Dear colleague,

The numbers below fix how strongly a $5d$ core screens the two resonance lines of Hg$^+$, at what energy that core resonates, and how many electrons take part in the response. I first derive two identities of the random-phase approximation (RPA). They turn the data into undressed amplitudes and an electron count, and the three parameters of a core model then follow with their errors.

## The data

The values are made for this exercise, in the form that a relativistic RPA calculation would deliver them. What I infer from them belongs to the model and is no statement about real mercury. I use atomic units, $\hbar=m_e=e=4\pi\epsilon_0=1$.

The nucleus has charge $Z_0$ = 80. One electron outside closed shells ending in $5d^{10}$ goes from $v=6s$ to $w=6p_{1/2}$ (line 1) or $w=6p_{3/2}$ (line 2). Both states have angular-momentum projection $1/2$ on the field axis $z$, and their phases make the amplitudes real and positive.

| Quantity | Line 1 | Line 2 | Standard error |
|---|---|---|---|
| Driving frequency $\omega$ | 0.2350 | 0.2760 | none (set value) |
| Hartree–Fock interval $\omega_{\rm HF}$ | 0.20874 | 0.24431 | $\sigma_H$ = 0.00001 |
| Length amplitude $D^L$ at $\omega$ | 0.6681 | 0.9185 | $\sigma_D$ = 0.0001 |
| Velocity amplitude $D^V$ at $\omega$ | 0.5641 | 0.7687 | $\sigma_D$ = 0.0001 |

The static polarisability of the core is $\alpha_0$ = 7.00 ± 0.02. The fraction of a static applied field that reaches the nucleus is $\eta$ = 0.0249 ± 0.0004. All errors are independent, and I propagate them to first order.

## The dressed vertex

Let $h$ be the Dirac Hamiltonian of an electron with potential energy $V_0(r)$ in the field of a fixed nucleus. The electrons interact through

$$g_{ikjl}=\iint\frac{[\phi_i^\dagger\phi_j](\mathbf r_1)\,[\phi_k^\dagger\phi_l](\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2,\qquad \tilde g_{ikjl}=g_{ikjl}-g_{iklj}.$$

A one-body density matrix $X$ produces the direct and exchange field $G(X)_{ij}=\sum_{kl}\tilde g_{ikjl}X_{lk}$. Let $\rho$ project on the $N$ occupied core orbitals. The Hartree–Fock operator $f=h+G(\rho)$ obeys $[f,\rho]=0$ and has eigenvalues $e_i$. The letters $a,b$ label occupied orbitals, and $m,n$ label all others, negative-energy states included, so that the set is complete. The valence orbitals are eigenfunctions of the same $f$, and $\omega_{\rm HF}=e_w-e_v$.

A perturbation $q\,e^{-i\omega t}$, accompanied by its Hermitian conjugate, changes $\rho$ by $\delta\rho\,e^{-i\omega t}$ and its conjugate. The corresponding change of $f$ is the dressed vertex $Q=q+G(\delta\rho)$. Linearising the time-dependent Hartree–Fock equation $i\dot\rho=[f,\rho]$ gives

$$\omega\,\delta\rho=[f,\delta\rho]+[Q,\rho].\tag{1}$$

A static perturbation $q$ obeys the same equation with $\omega=0$. Since $\rho$ stays a projector, $\delta\rho$ has no elements between two occupied or two empty orbitals. The remaining elements are

$$\delta\rho_{mb}=\frac{Q_{mb}}{e_b-e_m+\omega},\qquad \delta\rho_{bm}=\frac{Q_{bm}}{e_b-e_m-\omega}.\tag{2}$$

For $q=z$, with dressed vertex $Z$ and response $\delta\rho^z$, inserting (2) into $G$ yields the RPA equations

$$Z_{ij}=z_{ij}+\sum_{bm}\left[\frac{Z_{bm}\,\tilde g_{imjb}}{e_b-e_m-\omega}+\frac{\tilde g_{ibjm}\,Z_{mb}}{e_b-e_m+\omega}\right].\tag{3}$$

The choices $ij=an$ and $ij=na$ form a closed linear system, and $ij=wv$ then gives $D^L=Z_{wv}$. I assume that none of the frequencies used, zero included, is an eigenfrequency of the homogeneous system, so that the solution is unique. A field $\mathcal E$ along $z$ gives an electron the energy $\mathcal Ez$, and the core polarisability is therefore $\alpha(\omega)=-\mathrm{Tr}(z\,\delta\rho^z)$.

## First identity: length and velocity

The velocity form uses $u=[h,z]$, which is $-i$ times the velocity operator. With $U$ its dressed vertex, I define $D^V=U_{wv}/\omega$.

Multiplying every orbital by $e^{i\lambda z}$ leaves the Coulomb integrals unchanged. To first order in $\lambda$ this says $G([z,\rho])=[z,G(\rho)]$, and hence $u=[f,z]+G([z,\rho])$. Take as a trial response

$$\delta\rho^u=\omega\,\delta\rho^z-[z,\rho].$$

Its vertex is $U=u+G(\delta\rho^u)=[f,z]+\omega(Z-z)$. Equation (1) for $\delta\rho^z$, together with $[f,\rho]=0$, gives

$$\omega\,\delta\rho^u-[f,\delta\rho^u]=\omega[Z-z,\rho]+[[f,z],\rho]=[U,\rho].$$

The trial response thus satisfies (1) and, by uniqueness, is the solution. The $wv$ element of $U$ reads

$$D^V=D^L-\left(1-\frac{\omega_{\rm HF}}{\omega}\right)z_{wv}.\tag{4}$$

The two forms agree at $\omega=\omega_{\rm HF}$. At your driving frequencies their difference is proportional to the undressed amplitude $z_{wv}$, so the table contains that amplitude although it does not list it.

## Second identity: the field at the nucleus

Write $\partial$ for $\partial/\partial z$ and put $y=[\partial,h]=\partial V_0/\partial z$. An electron feels the force $-y$ from the nucleus and exerts $+y$ on it. Its electric field, averaged over the nuclear charge, is therefore $y/Z_0$.

The Coulomb interaction is invariant under a common translation, so $G([\partial,\rho])=[\partial,G(\rho)]$. Commuting $\partial$ with $[f,\rho]=0$ gives

$$[f,[\partial,\rho]]+[[\partial,f],\rho]=0,\qquad [\partial,f]=y+G([\partial,\rho]).$$

This is (1) at $\omega=0$ for the perturbation $y$, with response $\delta\rho^y=[\partial,\rho]$ and dressed vertex $Y=[\partial,f]$. Inserting $y=Y-G(\delta\rho^y)$ and using (2) at zero frequency,

$$\mathrm{Tr}(y\,\delta\rho^z)=\sum_{bm}\frac{Y_{bm}Z_{mb}+Y_{mb}Z_{bm}}{e_b-e_m}-\mathrm{Tr}\big(G(\delta\rho^y)\,\delta\rho^z\big).$$

Both terms are symmetric under exchange of the two perturbations, the second because $\tilde g_{ikjl}=\tilde g_{kilj}$. It follows that

$$\mathrm{Tr}(y\,\delta\rho^z)=\mathrm{Tr}(z\,[\partial,\rho])=\mathrm{Tr}(\rho\,[z,\partial])=-N.$$

The electrons add the field $-N\mathcal E/Z_0$ to the applied one, and

$$\eta=1-\frac{N}{Z_0}.\tag{5}$$

Your value gives $N=Z_0(1-\eta)$ = 78.01 ± 0.03, the error being $Z_0\sigma_\eta$. The responding electrons are thus the 78 of the doubly charged core. Counting all 79 electrons of Hg$^+$ would give $\eta$ = 0.0125, which is 31 standard errors from your entry.

## A core with one resonance

Equations (4) and (5) concern the Coulomb problem and contain no adjustable parameter. To describe the size of the dressing I now make two model assumptions. In the dipole response, $\tilde g_{ikjl}$ is replaced by $\kappa\,z_{ij}z_{kl}$, with one constant $\kappa$ for core and valence orbitals. The sums are restricted to excitations out of $5d$, all with the energy $e_m-e_b=\Delta$ and with total oscillator strength $F=2\Delta\sum_{bm}|z_{mb}|^2$. The unknowns are $\kappa$, $F$ and $\Delta$.

Now $G(\delta\rho)=\kappa z\,\mathrm{Tr}(z\,\delta\rho)$, so every element of the vertex is rescaled by the same factor, $Z=R(\omega)z$. Equation (2) gives $\mathrm{Tr}(z\,\delta\rho^z)=-RF/(\Delta^2-\omega^2)$, and (3) becomes $R=1-\kappa RF/(\Delta^2-\omega^2)$. With $S=\kappa F$ and $\Omega^2=\Delta^2+S$, the solution is

$$\alpha(\omega)=\frac{F}{\Omega^2-\omega^2},\qquad x(\omega)\equiv1-R(\omega)=\frac{S}{\Omega^2-\omega^2}.\tag{6}$$

The interaction moves the core resonance from $\Delta$ to $\Omega$, and $x=\kappa\alpha$ is the fraction of the amplitude that the core removes.

## The inversion

For each line put $B=D^L-D^V$. Equation (4) gives

$$z_{wv}=\frac{\omega B}{\omega-\omega_{\rm HF}},\qquad R=\frac{D^L}{z_{wv}},\qquad x=1-R.\tag{7}$$

Let subscripts 1 and 2 label the lines, and write $x_0=x(0)$. By (6), $x_1(\Omega^2-\omega_1^2)$ and $x_2(\Omega^2-\omega_2^2)$ both equal $S$. For $x_1\ne x_2$ these two conditions and $\alpha_0=F/\Omega^2$ determine everything:

$$\Omega^2=\frac{x_2\omega_2^2-x_1\omega_1^2}{x_2-x_1},\qquad x_0=x_1\left(1-\frac{\omega_1^2}{\Omega^2}\right),$$

$$F=\alpha_0\Omega^2,\qquad \kappa=\frac{x_0}{\alpha_0},\qquad \Delta=\Omega\sqrt{1-x_0}.\tag{8}$$

## How the errors carry through

The errors pass through two stages. Logarithmic differentiation of (7) at fixed $\omega$ gives the first:

$$\frac{dz_{wv}}{z_{wv}}=\frac{dD^L-dD^V}{B}+\frac{d\omega_{\rm HF}}{\omega-\omega_{\rm HF}},$$

$$\frac{dR}{R}=-\frac{D^V}{D^L}\frac{dD^L}{B}+\frac{dD^V}{B}-\frac{d\omega_{\rm HF}}{\omega-\omega_{\rm HF}}.$$

Independent contributions add in quadrature, and $dx=-dR$, so

$$\sigma_x^2=R^2\left[\left(1+\frac{(D^V)^2}{(D^L)^2}\right)\frac{\sigma_D^2}{B^2}+\frac{\sigma_H^2}{(\omega-\omega_{\rm HF})^2}\right].\tag{9}$$

Both denominators vanish as $\omega\to\omega_{\rm HF}$, where the agreement of the two forms removes the information on $z_{wv}$. At your frequencies the results are:

| Quantity | Line 1 | Line 2 |
|---|---|---|
| Undressed amplitude $z_{wv}$ | 0.9307 ± 0.0013 | 1.3047 ± 0.0013 |
| Screened fraction $x$ | 0.2821 ± 0.0009 | 0.2960 ± 0.0007 |
| Factor $R^2$ on the line strength | 0.5153 ± 0.0014 | 0.4956 ± 0.0009 |

For the second stage write $\varepsilon_1=dx_1/x_1$ and $\varepsilon_2=dx_2/x_2$. These are independent, because the lines share no datum. At any fixed frequency (6) gives $dx/x=dS/S-x\,d(\Omega^2)/S$. Applying this to both lines and solving,

$$\frac{d\Omega}{\Omega}=\frac{x_0}{2}\,\frac{\varepsilon_1-\varepsilon_2}{x_2-x_1},\qquad \frac{dS}{S}=\frac{x_2\varepsilon_1-x_1\varepsilon_2}{x_2-x_1}.\tag{10}$$

Substituting back gives the error of the screened fraction at any frequency, and $\Delta^2=\Omega^2-S$ gives that of $\Delta$:

$$\frac{dx}{x}=\frac{(x_2-x)\,\varepsilon_1+(x-x_1)\,\varepsilon_2}{x_2-x_1},\qquad \frac{d\Delta}{\Delta}=\frac{x_0}{2(1-x_0)}\,\frac{R_2\varepsilon_1-R_1\varepsilon_2}{x_2-x_1}.\tag{11}$$

The polarisability enters through $dF/F=d\alpha_0/\alpha_0+2\,d\Omega/\Omega$ and $d\kappa/\kappa=dx_0/x_0-d\alpha_0/\alpha_0$. Adding the independent terms in quadrature once more, I find:

| Parameter | Value in atomic units | Relative error, percent |
|---|---|---|
| Core resonance $\Omega$ | 0.709 ± 0.026 | 3.6 |
| Excitation energy $\Delta$ | 0.614 ± 0.021 | 3.4 |
| Oscillator strength $F$ | 3.52 ± 0.26 | 7.3 |
| Coupling $\kappa$ | 0.0359 ± 0.0004 | 1.2 |
| Static fraction $x_0$ | 0.251 ± 0.003 | 1.2 |

The model core resonates at 19.3 ± 0.7 eV.

## What the errors imply

The resonance energy rests on the difference $x_2-x_1$ = 0.0138, and (10) multiplies $\varepsilon_1-\varepsilon_2$ by 9.1. A relative error common to both lines, $\varepsilon_1=\varepsilon_2$, leaves $\Omega$ and $F$ unchanged and passes with unit weight into $\kappa$. The errors of $\Delta$ and $\Omega$ largely cancel in their ratio, which by (8) is $\sqrt{1-x_0}$ = 0.8653 ± 0.0017.

At the Hartree–Fock intervals, (4) makes both forms equal to $Rz_{wv}$. Equations (6) and (11) predict there $R$ = 0.7250 ± 0.0014 for line 1 and 0.7150 ± 0.0008 for line 2.

The error band of the screened fraction stays narrow from the static limit to the two driving frequencies, then fans out towards the resonance. The central curve is (6) with $\Omega$ = 0.709 and $S$ = 0.126, and the outer curves lie one first-order standard error from it, by (11). Both lines sit where $x$ still rises slowly, so they fix $x_0$ to 1.2 percent, but the value $x=1$ reached at $\omega$ = 0.614, the fitted $\Delta$, only to 20 percent.

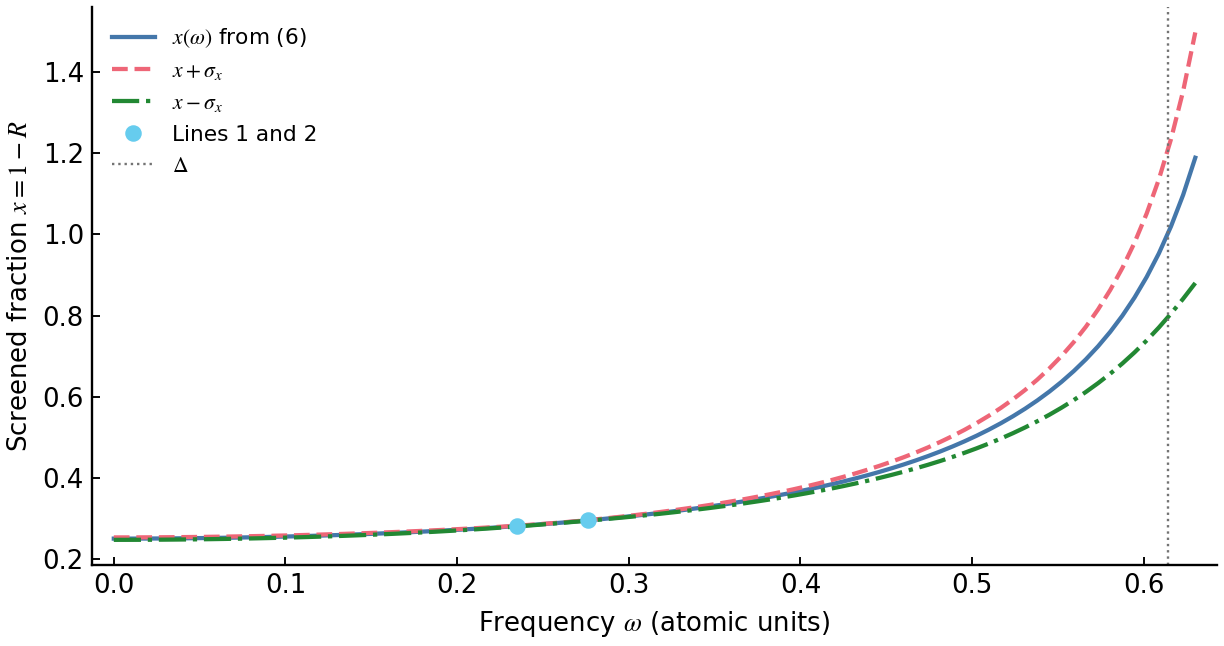

To sharpen $\Omega$, obtain the undressed amplitudes directly. If each came with the independent error $\sigma_D$, (9) would be replaced by $\sigma_x^2=R^2\sigma_D^2\,[(D^L)^{-2}+z_{wv}^{-2}]$. The relative error of $\Omega$ would then fall from 3.6 to 0.5 percent.

I made the amplitudes and $\alpha_0$ by rounding the predictions of (4) and (6) for the assumed values $\kappa$ = 0.036, $F$ = 3.6 and $\Delta$ = 0.62, with assumed undressed amplitudes 0.9312 and 1.3047. The inversion recovers each of these five within one standard error.

With best regards,

Your colleague in theory